## Appendix: Sawyer–Tower loop of a leaky 3 nm HZO capacitor

**Circuit and conventions.** A sample of area $A$ and thickness $d$ is in series with $C_\mathrm{ref}$, and the scope resistance $R$ lies across $C_\mathrm{ref}$. The sample voltage is the source voltage minus $V_\mathrm{ref}$. For a lossless sample of capacitance $C_s$ and infinite $R$, it is below the source voltage by the fraction $C_s/(C_s+C_\mathrm{ref})$.

Let $D$ be the zero-mean time integral of the total sample current density, leakage included. The film is modelled as linear, without switching, and its tunnelling current as $\sigma E$. With permittivity $\varepsilon_0(\varepsilon'-i\varepsilon'')$ for $e^{i\omega t}$ and $E=E_0\sin\omega t$,

$$D=\varepsilon_0\varepsilon'E_0\sin\omega t-P_{r,\mathrm{app}}\cos\omega t,\qquad P_{r,\mathrm{app}}=E_0\left(\varepsilon_0\varepsilon''+\frac{\sigma}{\omega}\right).$$

This is an ellipse of area $\oint E\,dD=\pi E_0P_{r,\mathrm{app}}$. At fixed $E_0$ and $\sigma$, the leakage part of $P_{r,\mathrm{app}}$ grows as $1/\omega$.

**Problem.** Find $\sigma$ for $d=$ 3 nm, $A=$ 10000 µm², $C_\mathrm{ref}=$ 100 nF, $R=$ 10⁶ Ω and a frequency of 10 Hz. The sample voltage has amplitude 0.1 V. The constructed readings of $V_\mathrm{ref}$ are 0.877 mV at maximum $E$ and −0.051 mV at the falling zero of $E$. The model film has an assumed $\varepsilon''=$ 0.3.

### Incorrect attempt

*This attempt is wrong.* Write the recorded quantity as

$$S=\frac{C_\mathrm{ref}V_\mathrm{ref}}{A}=a\sin\omega t-b\cos\omega t.$$

The readings give $a=$ 0.877 µC/cm² and $b=$ −0.0510 µC/cm². Set $D=S$, so that $P_{r,\mathrm{app}}=b$. Then

$$\sigma=\omega\left(\frac{b}{E_0}-\varepsilon_0\varepsilon''\right),$$

which gives the wrong answer $\sigma=$ −1.13 × 10⁻⁹ S/m.

### Symptom

The loop area $\pi E_0b$ is −0.0534 J/cm³. Since $\oint E\,dD$ is the energy absorbed per unit volume and cycle, the sample would deliver net energy. A film with $\sigma\ge0$ and $\varepsilon''\ge0$ cannot do so.

### Faulty line

The fault is $D=S$. It counts the charge stored on $C_\mathrm{ref}$ but omits the charge that passes through $R$.

### Mended derivation

Current conservation, with $\tau=RC_\mathrm{ref}$, gives

$$A\frac{dD}{dt}=C_\mathrm{ref}\frac{dV_\mathrm{ref}}{dt}+\frac{V_\mathrm{ref}}{R}
\quad\Rightarrow\quad \frac{dD}{dt}=\frac{dS}{dt}+\frac{S}{\tau}.$$

The zero-mean integral is

$$D=\left(a-\frac{b}{\omega\tau}\right)\sin\omega t-\left(b+\frac{a}{\omega\tau}\right)\cos\omega t.$$

Hence

$$P_{r,\mathrm{app}}=b+\frac{a}{\omega\tau},\qquad
\sigma=\omega\left(\frac{b+a/(\omega\tau)}{E_0}-\varepsilon_0\varepsilon''\right).$$

Here $\omega\tau=$ 6.28, so $P_{r,\mathrm{app}}=$ 0.0886 µC/cm² and the model's conductivity is $\sigma=$ 1.50 × 10⁻⁹ S/m. The loop area is now positive.

### Size of the error

| Quantity | Incorrect | Mended | Error |
|---|---:|---:|---:|
| $P_{r,\mathrm{app}}$ (µC/cm²) | −0.0510 | 0.0886 | −0.140 |
| $\sigma$ (S/m) | −1.13 × 10⁻⁹ | 1.50 × 10⁻⁹ | −2.63 × 10⁻⁹ |

The conductivity error is $-a/(E_0\tau)$, with a magnitude 1.75 times the mended $\sigma$. Neglecting $R$ in the remanence requires $\omega\tau\gg a/P_{r,\mathrm{app}}$. In this model $a/P_{r,\mathrm{app}}=$ 9.90, which exceeds $\omega\tau$ and therefore makes $b$ negative.

The incorrect remanence $b$ is negative at low frequency, changes sign near 69 Hz and approaches the mended $P_{r,\mathrm{app}}$ as the frequency rises. Both are plotted against frequency for the model film, with the mended $\sigma$, $\varepsilon'=$ 30.0 from the readings and $\varepsilon''=$ 0.3 held fixed. The sample amplitude stays at 0.1 V and $\tau$ at 0.100 s.

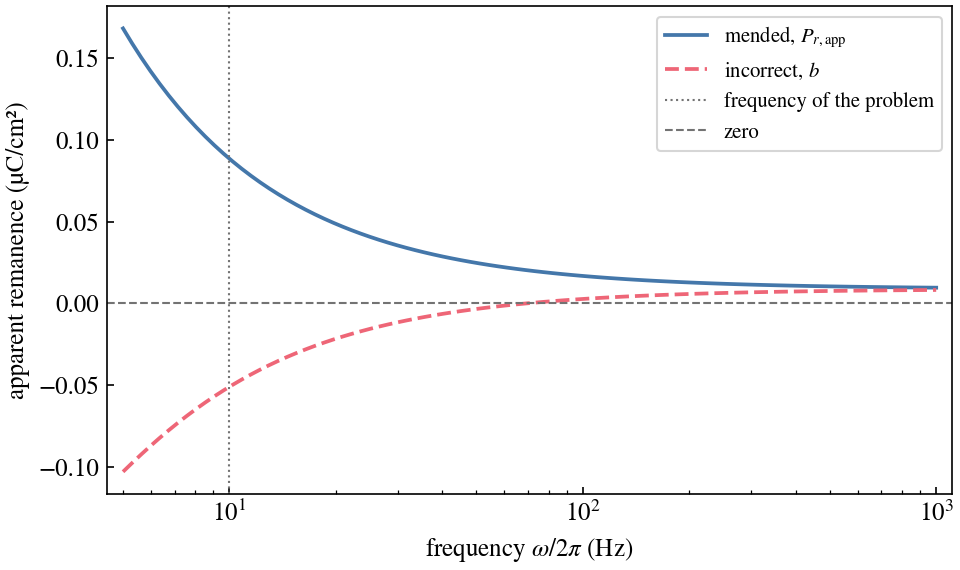

